## A wrong attempt at the delay spread of a subthreshold inverter

**Student:** You marked my delay spread as wrong, and I can't find the mistake.

**Lecturer:** It is wrong, and we will trace it. State the model first.

**Student:** A minimum-size 65 nm inverter runs from a supply $V$ = 0.25 V at $T$ = 300 K, so the thermal voltage $\phi_t=kT/q$ is 25.9 mV. The input steps from 0 to $V$, the pull-up current is set to zero, and the n-channel transistor discharges a constant load $C$ with the subthreshold current

$$I=I_0\exp\left(\frac{V_{GS}-V_T}{n\phi_t}\right)\left(1-e^{-V_{DS}/\phi_t}\right). \tag{1}$$

Here $V_{GS}$ and $V_{DS}$ are the gate-source and drain-source voltages, and $n$ is the slope factor. The threshold varies between inverters as $V_T=V_{T0}+\sigma_{VT}z$, where $z$ is Gaussian with zero mean and unit variance. All inverters share the same $I_0$, $n$ and $C$, and neither these nor $V_T$ depend on bias.

I assume $n$ = 1.5, $V_{T0}$ = 0.45 V, $\sigma_{VT}$ = 35 mV, $I_0$ = 300 nA and $C$ = 1 fF, so all our numbers belong to this model.

**Lecturer:** And the delay?

**Student:** It is the time the output voltage $v$ takes to fall from $V$ to $V/2$. Integrating $C\,dv/dt=-I$ for the nominal transistor gives

$$t_0=A(V)\exp\left(\frac{V_{T0}-V}{n\phi_t}\right), \tag{2}$$

$$A(V)=\frac{C}{I_0}\int_{V/2}^{V}\frac{dv}{1-e^{-v/\phi_t}}=\frac{C\phi_t}{I_0}\ln\frac{e^{V/\phi_t}-1}{e^{V/2\phi_t}-1}.$$

That makes $t_0$ = 72.5 ns. Then come the three lines you crossed out. A higher threshold means a higher barrier for the electrons, so I multiplied the delay by a Boltzmann factor:

$$t_d=t_0\exp\left(\frac{V_T-V_{T0}}{\phi_t}\right)\qquad\text{(wrong)} \tag{W1}$$

$$t_d=t_0e^{wz},\qquad w=\frac{\sigma_{VT}}{\phi_t}\qquad\text{(wrong)} \tag{W2}$$

This is lognormal, so the standard deviation $\sigma_t$ of the delay divided by its mean $\mu_t$ is

$$\frac{\sigma_t}{\mu_t}=\sqrt{e^{w^2}-1}\qquad\text{(wrong)} \tag{W3}$$

I got $w$ = 1.35 and a relative spread of 2.29.

## The symptom

**Student:** It looks sound to me. It is dimensionless, it vanishes with $\sigma_{VT}$, and the supply drops out.

**Lecturer:** Any constant multiple of $w$ would pass those three checks, so they cannot test its coefficient. Try this one. By how much must the gate voltage rise to multiply the current (1) by ten?

**Student:** By the subthreshold swing, $S=n\phi_t\ln 10$, which is 89.3 mV.

**Lecturer:** Now raise both the threshold and the height of the input step by $S$, and let the output fall from $V$ to $V/2$ as before. What happens to the delay?

**Student:** Nothing. The difference $V_{GS}-V_T$ is unchanged, so the current is the same at every output voltage.

**Lecturer:** Do it in two steps, using your rule for the threshold.

**Student:** The higher input divides the delay by ten. By (W1), the higher threshold multiplies it by $e^{S/\phi_t}=10^n$, which is 31.6. That leaves a factor $10^{n-1}$, or 3.16.

**Lecturer:** So the same current removes the same charge from the same capacitor, and takes 3.16 times as long. For any $n>1$, your attempt contradicts the current law it started from.

## The faulty line

**Student:** Then (W1) is at fault, since the other two follow from it. But a Boltzmann factor contains $kT$, not $nkT$. The electrons are no hotter than the lattice.

**Lecturer:** The temperature is right. The energy is wrong: you took the barrier change to be $q\,\Delta V_T$, but $V_T$ is measured at the gate electrode, and the barrier lies in the silicon.

Model the silicon surface as a node with potential $\psi$. It couples to the gate through the oxide capacitance $C_{ox}$ and to the grounded body through the depletion capacitance $C_{dep}$, both constant and per unit area. Leave out the mobile channel charge. If the gate voltage changes by $\Delta V_{GS}$ and a fixed charge $\Delta Q$ per area is added at the surface, charge balance requires

$$C_{ox}(\Delta\psi-\Delta V_{GS})+C_{dep}\,\Delta\psi=\Delta Q.$$

The threshold shift is the gate voltage change that restores $\psi$, so $\Delta V_T=-\Delta Q/C_{ox}$. Solving for the surface potential gives

$$\Delta\psi=\frac{\Delta V_{GS}-\Delta V_T}{n},\qquad n=1+\frac{C_{dep}}{C_{ox}}. \tag{3}$$

The electron barrier changes by $-q\,\Delta\psi$, so the Boltzmann factor for the current is $e^{\Delta\psi/\phi_t}$. That reproduces the gate and threshold dependence of (1).

**Student:** So at fixed gate voltage the barrier rises by $q\,\Delta V_T/n$. I kept the capacitive divider for the gate voltage and dropped it for the threshold.

## The mended derivation

**Lecturer:** Yes. Repeat the integral (2) with the actual threshold in place of $V_{T0}$:

$$t_d=A(V)\exp\left(\frac{V_T-V}{n\phi_t}\right)=t_0e^{uz},\qquad u=\frac{\sigma_{VT}}{n\phi_t}. \tag{4}$$

Then $\ln(t_d/t_0)$ is Gaussian with zero mean and standard deviation $u$. The delay is lognormal, with median $t_0$. For its moments, complete the square, $muz-z^2/2=m^2u^2/2-(z-mu)^2/2$:

$$\langle t_d^m\rangle=\frac{t_0^m}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{muz-z^2/2}\,dz=t_0^m\,e^{m^2u^2/2}.$$

Taking $m=1$ and $m=2$ gives

$$\mu_t=t_0e^{u^2/2},\qquad \sigma_t^2=t_0^2\left(e^{2u^2}-e^{u^2}\right),$$

and therefore

$$\boxed{\frac{\sigma_t}{\mu_t}=\sqrt{e^{u^2}-1},\qquad u=\frac{\sigma_{VT}}{n\,kT/q}} \tag{5}$$

In our model $u$ = 0.903, and the relative spread is 1.12.

**Student:** I still distrust the missing supply. A lower $V$ makes the inverter exponentially slower. Surely it also makes it more variable?

**Lecturer:** In nanoseconds it does. But $V$ enters (4) through $t_0$, which multiplies the mean and the standard deviation alike. At 0.2 V the median rises to 211 ns, and the relative spread is still 1.12.

This holds under our premises: $n$ and $\sigma_{VT}$ are independent of the supply, and the transistor stays subthreshold and obeys (1). The moment integrals apply (1) to the whole Gaussian, including the fraction with $V_T<V$. That fraction is $\tfrac12\operatorname{erfc}[(V_{T0}-V)/(\sqrt2\,\sigma_{VT})]$, which is 5.5 × 10⁻⁹ at 0.25 V and grows with the supply.

## The size of the error

**Student:** Since $w=nu$, can't I just divide my answer by $n$?

**Lecturer:** No. The wrong spread divided by the right one is

$$\rho=\sqrt{\frac{e^{n^2u^2}-1}{e^{u^2}-1}}.$$

Expand the numerator and the denominator in powers of $u^2$. The term of order $j$ in the numerator is $n^{2j}$ times its partner below. So $\rho$ tends to $n$ as $u\to0$, and it exceeds $n$ whenever $u>0$ and $n>1$. Here $\rho$ = 2.04, against $n$ = 1.5.

To see why dividing by $n$ fails, plot your result (W3), the same result divided by $n$, and the mended result (5) against $\sigma_{VT}$, at $n$ = 1.5 and $T$ = 300 K. The divided curve follows the mended one while the threshold spread is small, then rises ever further above it. At our $\sigma_{VT}$ = 35 mV it gives 1.53, where the model has 1.12.

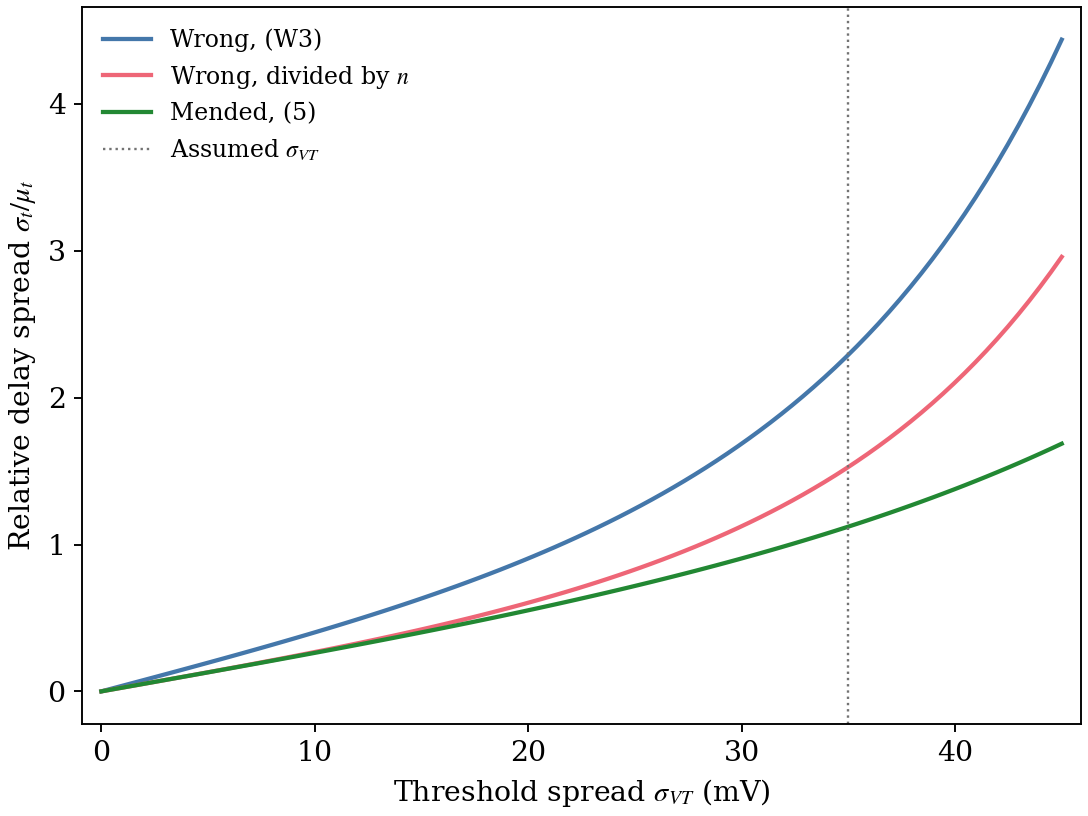

Compare the slow tail too. By (4), the delay at $z=3$ is $t_0e^{3u}$, and the fraction of inverters slower than $10\,t_0$ is $\tfrac12\operatorname{erfc}[\ln 10/(\sqrt2\,u)]$. Your attempt replaces $u$ by $w$ in each formula. At 0.25 V:

| Quantity | Wrong | Mended | Wrong/mended |
|---|---|---|---|
| Standard deviation of $\ln(t_d/t_0)$ | 1.35 | 0.903 | 1.50 |
| Median delay (ns) | 72.5 | 72.5 | 1 |
| Mean delay (ns) | 181 | 109 | 1.66 |
| Standard deviation of delay (ns) | 416 | 122 | 3.40 |
| Relative spread $\sigma_t/\mu_t$ | 2.29 | 1.12 | 2.04 |
| Delay at $z=3$ (µs) | 4.21 | 1.09 | 3.87 |
| Fraction slower than $10\,t_0$ (%) | 4.45 | 0.537 | 8.29 |

**Student:** The medians agree, so checking the nominal delay could not have caught it. At least I overestimated the slow tail, which is the safe side.

**Lecturer:** It has a price. Suppose the time allotted to this transition must cover inverters up to $z=3$. Your allowance is too long by the factor $e^{3(n-1)u}$: you would reserve 4.21 µs where the model needs 1.09 µs, which is 3.87 times too much.